An electron in hydrogen feels the nucleus through a cloud of virtual electron–positron pairs, which lowers the 1s level. If the electron density kept its value at the nucleus throughout the cloud, this "contact" shift would be −217.03 MHz. In fact the density falls as $1-2r/a_0$ close in, with $a_0=52\,918$ fm the Bohr radius, and this gives back 1.944 MHz. The ratio of the two shifts fixes a mean distance,

$$\langle r\rangle=\frac{a_0}{2}\cdot\frac{1.944}{217.03}\approx 237\ \text{fm},$$

drawn as the vertical line. The contours show which distances and pair energies $M$ build up the contact shift.

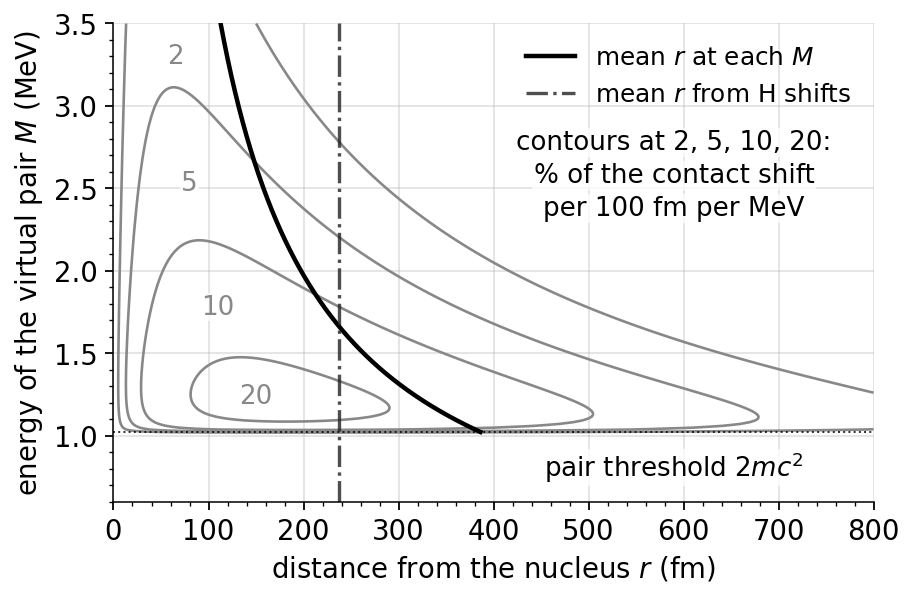

Both shifts are calculated, for one pair loop in first order and a pointlike, infinitely heavy nucleus. A measured spectrum shows neither on its own: the electron's self-energy dominates the hydrogen Lamb shift, and recoil, nuclear size and two-loop polarization also contribute.

**Question.** Follow the vertical line to the black curve and read $M$ there. With every pair energy weighted by its part in the contact shift, what is this $M$?

- **A.** The energy that contributes most per MeV
- **B.** The arithmetic mean of $M$
- **C.** The reciprocal of the mean of $1/M$
- **D.** The median, with half of the shift from pairs on either side

**Answer: C.**

Test the black curve at two points. At 2 MeV it lies near 200 fm, and at its lower end, 1.02 MeV, near 390 fm. Both products are about 400 MeV fm, which is $2\hbar c$. Pairs of energy $M$ therefore act at a mean distance $2\hbar c/M$. Averaging over all pairs gives

$$\langle r\rangle=2\hbar c\,\left\langle \frac1M\right\rangle .$$

The crossing turns this distance back into an energy, $1/\langle 1/M\rangle$. The ratio of two calculated radio-frequency shifts thus fixes an average over a spectrum that lies in the MeV range.

**Why not A?** A horizontal cut through the crossing passes above the whole contour marked 20. A cut at 1.2 MeV runs through that contour and also stays inside the 10 contour over a much longer stretch of $r$. The strongest contribution per MeV thus lies well below the crossing.

**Why not B?** The contours reach far up at small $r$. Those energetic pairs raise the arithmetic mean to about 2.3 MeV, but they add little to the mean distance because they act so close to the nucleus. For any spread of energies, $1/\langle 1/M\rangle$ lies below $\langle M\rangle$.

**Why not D?** The median comes close, but about 54% of the contact shift belongs to pairs below the crossing. A median only counts what lies on each side, whereas a mean distance also depends on how far out each pair energy acts.